# Fail-fail joins on a SiC wafer map: a wrong variance and its repair

## The map and the question

I have a 150 mm SiC MOSFET wafer on which I suspect clustered epitaxial defects. My question is whether the failing dies touch each other more often than random placement would give. The layout and the counts below are illustrative data.

The dies are squares of side $s$ = 10 mm, and four of them meet at the wafer centre. An edge exclusion of 5 mm leaves a usable radius $R$ = 70 mm. In each quadrant I number columns $u$ and rows $v$ from 1 outwards and keep a die when its far corner is inside the usable radius:

$$s^2(u^2+v^2)\le R^2 .$$

Conventions:

- A *join* is a pair of dies that share a side. Diagonal contact does not count.
- $N$ is the number of dies and $J$ the number of joins.
- $d_i$ is the number of neighbours of die $i$.
- $Q=\sum_i d_i(d_i-1)/2$ is the number of unordered pairs of joins that share a die.
- $X$ is the number of joins with both dies failing.

Counting on this map gives $N$ = 120, $J$ = 216 and $Q$ = 592. There are $n$ = 30 failing dies, and they form 20 fail-fail joins.

The null hypothesis is that every set of $n$ sites out of $N$ is equally likely. I flag the map when

$$z=\frac{X-E[X]}{\sqrt{\operatorname{Var}X}}$$

exceeds the chosen limit of 2.

## First attempt (WRONG)

**This attempt is wrong. I keep it to locate the fault.**

A given join has both dies failing with probability

$$p_2=\frac{n(n-1)}{N(N-1)},$$

which is 0.0609 here. There are $J$ joins, so the mean is $Jp_2$ = 13.2. I then treated the joins as $J$ independent trials and wrote

$$\operatorname{Var}X=Jp_2(1-p_2)\qquad\text{(wrong)}.$$

This gives a variance of 12.4, a standard deviation of 3.52 and $z$ = 1.95. That is below the limit, so I concluded that the map need not be flagged. **That conclusion is wrong.**

## The symptom

I tried the formula on a case I can bound by hand: all dies fail except one, so $n=N-1$. The good die removes exactly its own joins, hence

$$X=J-d,$$

where $d$ is the neighbour number of a die picked at random. On this map every die has two, three or four neighbours. Therefore $|d-3|\le 1$, and

$$\operatorname{Var}X=\operatorname{Var}d\le E[(d-3)^2]\le 1 .$$

In the same case $p_2=(N-2)/N$, and the binomial formula returns 3.54. A variance above 1 is impossible here, so the formula is at fault.

## The faulty line

The mean survives, because expectations add whether or not the joins are independent. The faulty line is $\operatorname{Var}X=Jp_2(1-p_2)$. It drops every covariance between different joins, and there are two kinds:

- Two joins that share a die both depend on the state of that die.
- Two joins without a common die are still coupled, because the total number of failures is fixed at $n$.

## The mended derivation

Take $N\ge4$. The number of placements in which $k$ named sites all fail is $\binom{N-k}{n-k}$, out of $\binom{N}{n}$ in total. For $k\le n$ the probability is therefore

$$p_k=\frac{\binom{N-k}{n-k}}{\binom{N}{n}}=\frac{n(n-1)\cdots(n-k+1)}{N(N-1)\cdots(N-k+1)},$$

and for $k>n$ both the probability and the last expression are zero.

Let $I_a=1$ if both dies of join $a$ fail, and $I_a=0$ otherwise. Then $X=\sum_a I_a$ and

$$E[X^2]=\sum_{a,b}E[I_aI_b].$$

The product $I_aI_b$ is 1 exactly when all dies in the two joins fail. I sort the $J^2$ ordered pairs by the number of different dies they contain:

1. $a=b$: there are $J$ pairs, each with two dies and expectation $p_2$.
2. $a\ne b$ with a common die: there are $2Q$ ordered pairs, each with three dies and expectation $p_3$. Two different joins cannot share both dies, since two dies have at most one join.
3. No common die: the remaining $J(J-1)-2Q$ ordered pairs have four dies each and expectation $p_4$.

Subtracting the squared mean gives

$$\boxed{E[X]=Jp_2,\qquad \operatorname{Var}X=Jp_2+2Qp_3+\big(J(J-1)-2Q\big)p_4-(Jp_2)^2}$$

To see what the wrong line lost, I distribute $(Jp_2)^2$ over the same $J^2$ pairs:

$$\operatorname{Var}X=Jp_2(1-p_2)+2Q(p_3-p_2^2)+\big(J(J-1)-2Q\big)(p_4-p_2^2).$$

The first term is the binomial variance. The other two are the missing covariances.

## Two checks

**One good die.** With $n=N-1$ we have $p_k=(N-k)/N$, and the boxed variance reduces to

$$\operatorname{Var}X=\frac{2(J+Q)}{N}-4\left(\frac{J}{N}\right)^2 .$$

Since $\frac12\sum_i d_i=J$ and $\frac12\sum_i d_i^2=J+Q$, this is exactly $\operatorname{Var}d$. On the wafer map it equals 0.507, which respects the bound of 1.

**A block I can enumerate.** Take two rows of three dies with four failures. Here $N$ = 6, $J$ = 7 and $Q$ = 10. Of the 15 placements, 5 have $X=2$, 8 have $X=3$ and 2 have $X=4$. The mean is 2.80, and the variance from this list is 0.427. The boxed formula, with $p_2$ = 0.400, $p_3$ = 0.200 and $p_4$ = 0.0667, gives 0.427, the same value. The binomial line would give 1.68.

## Size of the error on the SiC map

For the 30 failures on the wafer, $p_3$ = 0.0145 and $p_4$ = 0.00334. The variance splits as follows:

| Ordered pairs of joins | Number | Contribution to the variance |
|---|---:|---:|
| Same join | 216 | 12.4 |
| One common die | 1184 | 12.7 |
| No common die | 45256 | −17.0 |
| Sum | 46656 | 8.08 |

Sharing a die raises the variance, while the fixed failure total lowers it. On this map the second effect is the larger, so the binomial variance is too big.

Is the binomial variance also too big for other numbers of failures? The plot shows both variances against $n$, with the wafer layout held fixed at $N$ = 120, $J$ = 216 and $Q$ = 592. The binomial curve lies above the mended one between the two ends, and the gap grows well beyond its size at 30 failures before both variances fall to zero when every die fails.

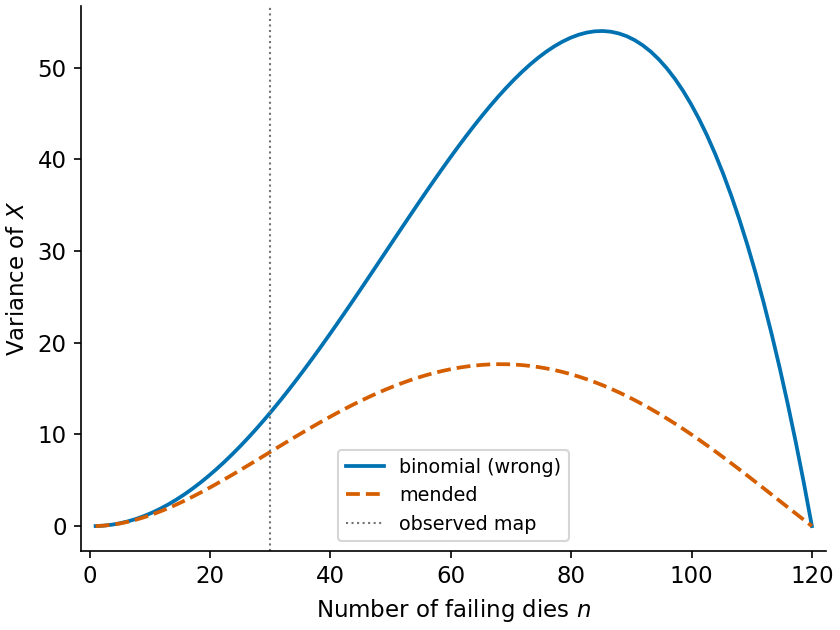

| Quantity | Wrong | Mended |
|---|---:|---:|
| Mean of $X$ | 13.2 | 13.2 |
| Variance of $X$ | 12.4 | 8.08 |
| Standard deviation of $X$ | 3.52 | 2.84 |
| $z$ for the observed map | 1.95 | 2.41 |

The slip overstates the variance by 52.9 percent and the standard deviation by 23.7 percent. It also reverses the decision: the mended $z$ lies above the limit of 2, so I flag the map for an excess of adjacent failures. The statistic uses die positions alone. The flag therefore counts against random placement, but it does not identify the epitaxial layer as the cause.